# Threshold and pump depletion of parametric oscillators

## The ring and its equations

**Lecturer:** Take a microring etched in a thin LiNbO$_3$ film. Along a section of length $L$, from $z=0$ to $z=L$, three guided waves travel together: pump, signal and idler, with $\omega_p=\omega_s+\omega_i$. These are the premises:

1. The pump is continuous. It enters at $z=0$ and is removed completely at $z=L$, so it passes once.
2. The section is phase matched and has no linear loss, and the three waves exchange energy there through the second-order nonlinearity alone.
3. In the rest of the ring there is no nonlinear exchange. The signal returns to $z=0$ having lost the fraction $a_s$ of its power, output coupling included.
4. In the singly resonant case the idler is removed at $z=L$ as well. In the doubly resonant case it returns, having lost the fraction $a_i$.
5. Every returning wave is on resonance: its round-trip phase is a multiple of $2\pi$.

Fields vary as $e^{\mathrm i(kz-\omega t)}$, and each envelope $A_j$ is scaled so that $|A_j|^2$ is a photon flux. The power is then $P_j=\hbar\omega_j|A_j|^2$, and the equations are

$$\frac{dA_s}{dz}=\mathrm i\kappa A_pA_i^*,\qquad \frac{dA_i}{dz}=\mathrm i\kappa A_pA_s^*,\qquad \frac{dA_p}{dz}=\mathrm i\kappa A_sA_i .$$

**Student:** You have written one coefficient three times. Three waves of different frequency could have three coefficients.

**Lecturer:** Suppose they do: $\kappa_s,\kappa_i,\kappa_p$, taken as real and positive. Multiply each equation by the conjugate of its own envelope and take twice the real part. With $Q=\mathrm{Im}(A_pA_s^*A_i^*)$ this gives

$$\frac{d|A_s|^2}{dz}=-2\kappa_sQ,\qquad \frac{d|A_i|^2}{dz}=-2\kappa_iQ,\qquad \frac{d|A_p|^2}{dz}=+2\kappa_pQ .$$

The Manley–Rowe relations for a lossless section say that each pump photon lost yields one signal photon and one idler photon. The three rates must therefore agree in size, and the coefficients are equal.

**Student:** And the transverse profiles? A waveguide mode is no plane wave.

**Lecturer:** Each guided mode keeps its profile and has one amplitude. The overlap of the three profiles is a constant inside $\kappa$, so the equations in $z$ are those of plane waves.

Now choose phases. Let the pump be real at the input, and write $A_p=p$, $A_s=s$, $A_i=\mathrm i v$. If $p,s,v$ are real, the equations become

$$s'=\kappa pv,\qquad v'=\kappa ps,\qquad p'=-\kappa sv, \tag{1}$$

with a prime for $d/dz$. The right-hand sides are real, so amplitudes that start real stay real.

**Student:** You are choosing the idler's phase to suit yourself. With the opposite sign of $v$, the signal would lose energy.

**Lecturer:** For a singly resonant ring there is nothing to choose: $v(0)=0$, and the second equation creates an idler with the sign of $ps$. For a doubly resonant ring the phase has to come out of the round trip. I shall show that at threshold.

## Threshold with one resonant wave

**Lecturer:** At threshold the signal and idler are infinitesimal, so $p$ keeps its input value $p_0$. Define $G=\kappa p_0$. Equations (1) reduce to $s'=Gv$, $v'=Gs$, with the solution

$$\begin{pmatrix}s(L)\\ v(L)\end{pmatrix}=\begin{pmatrix}\cosh GL&\sinh GL\\ \sinh GL&\cosh GL\end{pmatrix}\begin{pmatrix}s(0)\\ v(0)\end{pmatrix}. \tag{2}$$

Here $G$ is an amplitude gain coefficient. Since $p_0^2=P_p/\hbar\omega_p$, we may write $G^2=gP_p$ with $g=\kappa^2/\hbar\omega_p$.

With $v(0)=0$ the signal power grows by $\cosh^2GL$ in the section and is then multiplied by $1-a_s$. A steady state requires

$$(1-a_s)\cosh^2GL=1\quad\Longrightarrow\quad \sinh^2GL=\frac{a_s}{1-a_s}. \tag{3}$$

For small $a_s$ the leading terms on the two sides are $(GL)^2$ and $a_s$:

$$\boxed{(GL)^2_{\rm th}=a_s\quad\text{(singly resonant)}} \tag{4}$$

**Student:** A power gain coefficient should come in linearly. Why is there a square?

**Lecturer:** Because the idler starts from zero. It first grows as $v\simeq Gzs(0)$, and the signal then gains $\int_0^L Gv\,dz\simeq \tfrac12(GL)^2s(0)$. Twice this relative amplitude gain is the relative power gain, $(GL)^2$. It is linear in the pump power, since $G^2=gP_p$.

## Threshold with two resonant waves

**Lecturer:** Now let the idler return too. Put $r_s=\sqrt{1-a_s}$ and $r_i=\sqrt{1-a_i}$, and leave its phase open by allowing $v$ to be complex. Repeating the substitution $A_i=\mathrm iv$ gives $s'=Gv^*$ and $v'=Gs^*$. The changes $A_s\to A_se^{\mathrm i\alpha}$, $A_i\to A_ie^{-\mathrm i\alpha}$ leave the equations unchanged, so I can take $s(0)>0$. With $C=\cosh GL$ and $S=\sinh GL$, the round trip demands

$$(1-r_sC)\,s(0)=r_sS\,v(0)^*,\qquad (1-r_iC)\,v(0)=r_iS\,s(0). \tag{5}$$

The second left side must be real, because the right side is. Its factor $1-r_iC$ cannot vanish, because the right side is positive. Hence $v(0)$ is real. Multiplying the two conditions and cancelling $s(0)v(0)$,

$$(1-r_sC)(1-r_iC)=r_sr_iS^2 .$$

Using $C^2-S^2=1$,

$$1+r_sr_i=(r_s+r_i)\cosh GL. \tag{6}$$

**Student:** That makes $v(0)$ real. It could still be negative.

**Lecturer:** Insert (6) into the factor on the left of the second condition:

$$1-r_iC=\frac{r_s+r_i-r_i-r_sr_i^2}{r_s+r_i}=\frac{r_s(1-r_i^2)}{r_s+r_i}>0 .$$

So $v(0)>0$. The round trip has selected the phase for which the pump feeds both waves.

Next subtract $r_s+r_i$ from both sides of (6):

$$\cosh GL-1=\frac{(1-r_s)(1-r_i)}{r_s+r_i}. \tag{7}$$

For small losses the left side is $\tfrac12(GL)^2$ to leading order. On the right, $1-r_s\simeq a_s/2$, $1-r_i\simeq a_i/2$, and the denominator tends to 2. Thus $\tfrac12(GL)^2=a_sa_i/8$, or

$$\boxed{(GL)^2_{\rm th}=\frac{a_sa_i}{4}\quad\text{(doubly resonant)}} \tag{8}$$

**Student:** If I let the idler loss go to one, (8) gives $a_s/4$, yet (4) says $a_s$. They contradict each other.

**Lecturer:** Equation (8) was derived for small $a_i$, so that limit is outside its premises. Go back to (6), which holds for any loss. At $a_i=1$ we have $r_i=0$, and it reads $1=r_s\cosh GL$. That is (3).

## What happens above threshold

**Student:** Above threshold the gain exceeds the loss, so the signal should grow without end.

**Lecturer:** It grows until the pump is depleted enough for gain to equal loss. We now look for that steady state with the full equations (1). For the doubly resonant ring I follow the state with real positive amplitudes $s$ and $v$, the phase relation found at threshold.

Let $p_L=p(L)$, and define

$$u=\frac{p}{p_0},\qquad u_L=\frac{p_L}{p_0},\qquad D=1-u_L^2 .$$

$D$ is the depletion: the fraction of the input pump power that has been converted at $z=L$.

From (1), $ss'=\kappa psv=-pp'$ and likewise $vv'=-pp'$. Therefore

$$s^2=s(0)^2+p_0^2-p^2,\qquad v^2=v(0)^2+p_0^2-p^2. \tag{9}$$

At $z=L$ the signal has gained the photon flux $Dp_0^2$. In the steady state this equals the flux lost on the way round:

$$a_s\,s(L)^2=Dp_0^2,\qquad s(0)^2=(1-a_s)s(L)^2=\frac{1-a_s}{a_s}Dp_0^2. \tag{10}$$

**Student:** Then I would treat the signal as constant in $z$ and integrate. But the pump changes a lot, so how can the signal not change?

**Lecturer:** We need not assume it. Insert (9) in the pump equation $p'=-\kappa sv$, separate variables and integrate through the section. As long as $s$ and $v$ are positive inside it, $p$ falls steadily from $p_0$ to $p_L$, and

$$GL=\int_{u_L}^{1}\frac{p_0^2\,du}{s\,v}. \tag{11}$$

The losses can go to zero at the end.

## Depletion in the singly resonant ring

**Lecturer:** Here $v(0)=0$, so $v^2=p_0^2(1-u^2)$. Set $u=\cos\theta$ and $u_L=\cos x$, with $0<x<\pi$. Then $v=p_0\sin\theta$, $D=\sin^2x$, and $du=-\sin\theta\,d\theta$ cancels the $\sin\theta$ from $v$. With $s$ from (9) and (10),

$$GL=\sqrt{a_s}\int_0^x\frac{d\theta}{\sqrt{(1-a_s)\sin^2x+a_s\sin^2\theta}}. \tag{12}$$

Hold $x$ fixed and let $a_s\to0$. The radicand tends uniformly to $\sin^2x$, so

$$\frac{GL}{\sqrt{a_s}}\to\frac{x}{\sin x}. \tag{13}$$

Let $N$ be the pump power divided by its small-loss threshold value. Since $G^2\propto P_p$, equation (4) gives $N=(GL)^2/a_s$, and hence

$$\boxed{D=\sin^2x,\qquad \frac{x^2}{\sin^2x}=N\quad\text{(singly resonant)}} \tag{14}$$

**Student:** The sine is periodic. Which $x$ do I take?

**Lecturer:** The one between 0 and $\pi$, on the branch that starts at threshold. There

$$\frac{d}{dx}\frac{x}{\sin x}=\frac{\sin x-x\cos x}{\sin^2x}.$$

The numerator is zero at $x=0$ and has the derivative $x\sin x>0$, so it is positive. Thus $x/\sin x$ rises from 1 without bound, and each $N>1$ has one $x$ in this interval.

The depletion is complete when $\sin^2x=1$, that is at $x=\pi/2$. The corresponding pump level is

$$N=\left(\frac{\pi}{2}\right)^2=2.47.$$

**Student:** And if I pump harder than that?

**Lecturer:** Then $x>\pi/2$ and $p$ changes sign inside the section. In (1), $s'$ and $v'$ become negative beyond that point: signal and idler photons recombine into pump photons. The depletion $D$ falls.

**Student:** So the signal gets weaker when I turn up the pump?

**Lecturer:** No. The converted power is $DP_p=DNP_{\rm th}$, and by (14) $DN=x^2$. Since $x$ rises with $N$, the converted power rises too. It is the converted fraction that falls.

## Depletion in the doubly resonant ring

**Lecturer:** Now the idler obeys the same balance as the signal:

$$a_i\,v(L)^2=Dp_0^2,\qquad v(0)^2=\frac{1-a_i}{a_i}Dp_0^2 .$$

Equation (11) becomes

$$GL=\sqrt{a_sa_i}\int_{u_L}^1\frac{du}{\sqrt{[(1-a_s)D+a_s(1-u^2)]\,[(1-a_i)D+a_i(1-u^2)]}}. \tag{15}$$

Fix $u_L$ between $-1$ and 1, so that $D>0$, and let both losses go to zero. Each bracket tends uniformly to $D$. Because $D=(1-u_L)(1+u_L)$,

$$\frac{GL}{\sqrt{a_sa_i}}\to\frac{1-u_L}{D}=\frac1{1+u_L}. \tag{16}$$

By (8), $N=4(GL)^2/(a_sa_i)$. Therefore $\sqrt N=2/(1+u_L)$, or

$$u_L=\frac{2}{\sqrt N}-1. \tag{17}$$

The depletion follows:

$$D=(1-u_L)(1+u_L)=\left(2-\frac2{\sqrt N}\right)\frac2{\sqrt N},$$

$$\boxed{D=\frac{4(\sqrt N-1)}{N}\quad\text{(doubly resonant ring)}} \tag{18}$$

**Student:** I expected another sine. Both rings use the same three equations.

**Lecturer:** The difference is the idler at the input. In the singly resonant ring it starts at zero and builds up along the section, so pump and idler rotate into each other as $\cos\theta$ and $\sin\theta$. In the doubly resonant ring both circulating waves are constant along $z$ in the small-loss limit. Then $p'=-\kappa sv$ is constant, and the pump amplitude falls along a straight line.

**Student:** A laser clamps its gain at the threshold value. Is something clamped here?

**Lecturer:** Yes, for this ring. The mean of a straight line is the mean of its ends. Let $p_{\rm th}=p_0/\sqrt N$ be the input amplitude at threshold. Then (17) gives

$$\frac{p_0+p_L}{2}=\frac{p_0}{\sqrt N}=p_{\rm th}. \tag{19}$$

The pump amplitude averaged over the section stays at its threshold value. As you raise $p_0$ above $p_{\rm th}$, $p_L$ drops below it by the same amount.

**Student:** Then $p_L$ reaches zero when $p_0=2p_{\rm th}$.

**Lecturer:** And power goes as the square, so complete depletion comes at $N=4$. To see that this is the maximum of (18), put $q=1/\sqrt N$. Then $D=4q(1-q)=1-(1-2q)^2$, which is largest at $q=\tfrac12$. For $N>4$ the output amplitude $p_L$ is negative and part of the light is converted back. The converted power, $DNP_{\rm th}=4(\sqrt N-1)P_{\rm th}$, still rises.

**Student:** Which ring depletes faster just above threshold, at equal $N$?

**Lecturer:** Expand both results. For small $x$, $x^2/\sin^2x\simeq1+x^2/3$, so (14) gives $D\simeq3(N-1)$. For the doubly resonant ring $\sqrt N-1\simeq(N-1)/2$, so (18) gives $D\simeq2(N-1)$. The singly resonant ring starts with the steeper slope in $N$.

The singly resonant ring leads at first and reaches complete depletion at $N=2.47$, but its curve then falls below that of the doubly resonant ring, which peaks at $N=4$. The curves show $D$ from (14) and (18) in the small-loss limit, with $N$ counted for each ring from its own threshold.

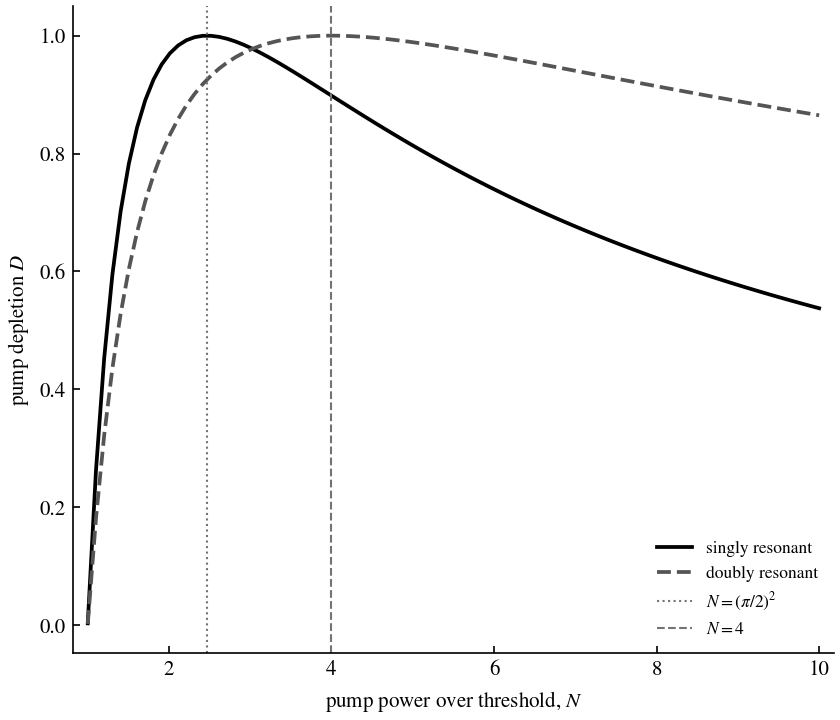

## From depletion to signal output

**Student:** If $D=1$, does all the pump power leave as signal?

**Lecturer:** No, because $D$ counts photons. Let an output coupler right after the section take the fraction $T_s$ of the signal power arriving there, with this fraction included in $a_s$. The output photon flux is $T_ss(L)^2$. Using (10) and multiplying by the photon energy,

$$P_{\rm out}=\frac{\omega_s}{\omega_p}\,\frac{T_s}{a_s}\,D\,P_p. \tag{20}$$

The first factor is the signal photon's share of the pump photon's energy. The second is the share of the lost signal photons that leave through the coupler.

## A thin-film LiNbO$_3$ microring in numbers

**Student:** Let me put numbers in. What do I need?

**Lecturer:** A model ring. All its parameters are assumed: $L=2$ mm, $g=20$ W$^{-1}$ cm$^{-2}$, $a_s=0.04$, $T_s=0.03$, a pump wavelength of 775 nm and a signal wavelength of 1500 nm, both in vacuum. First remove the idler after each pass and pump with 90 mW.

**Student:** From (4), with $G^2=gP_p$,

$$P_{\rm th}=\frac{a_s}{gL^2}=50.0\ \text{mW},\qquad N=1.80.$$

Solving $x^2/\sin^2x=N$ gives $x=1.29$ and $D=0.922$. This $N$ is below $(\pi/2)^2$, so the pump has not yet reached complete depletion. The unconverted pump power is 6.98 mW, and (20) gives a signal output of 32.2 mW. But $a_s$ is not zero. How much does the limit cost me?

**Lecturer:** Put your $x$ and the finite $a_s$ into (12). The pump power that gives this same depletion is then 92.1 mW instead of 90 mW.

Now let the idler return in the same model ring, with an assumed loss $a_i=0.06$, and lower the pump to 2 mW.

**Student:** Equation (8) gives

$$P_{\rm th}=\frac{a_sa_i}{4gL^2}=0.750\ \text{mW},\qquad N=2.67.$$

From (18), $D=0.949$, again short of complete depletion because $N<4$. With finite losses, (15) asks for 2.08 mW to reach the same $D$.

**Lecturer:** Compare the two thresholds: their ratio is $a_i/4$. In this model, returning the idler lowers the threshold from 50.0 mW to 0.750 mW. Complete depletion then needs $4P_{\rm th}=3.00$ mW with both waves resonant, against $(\pi/2)^2P_{\rm th}=123$ mW with the signal alone resonant.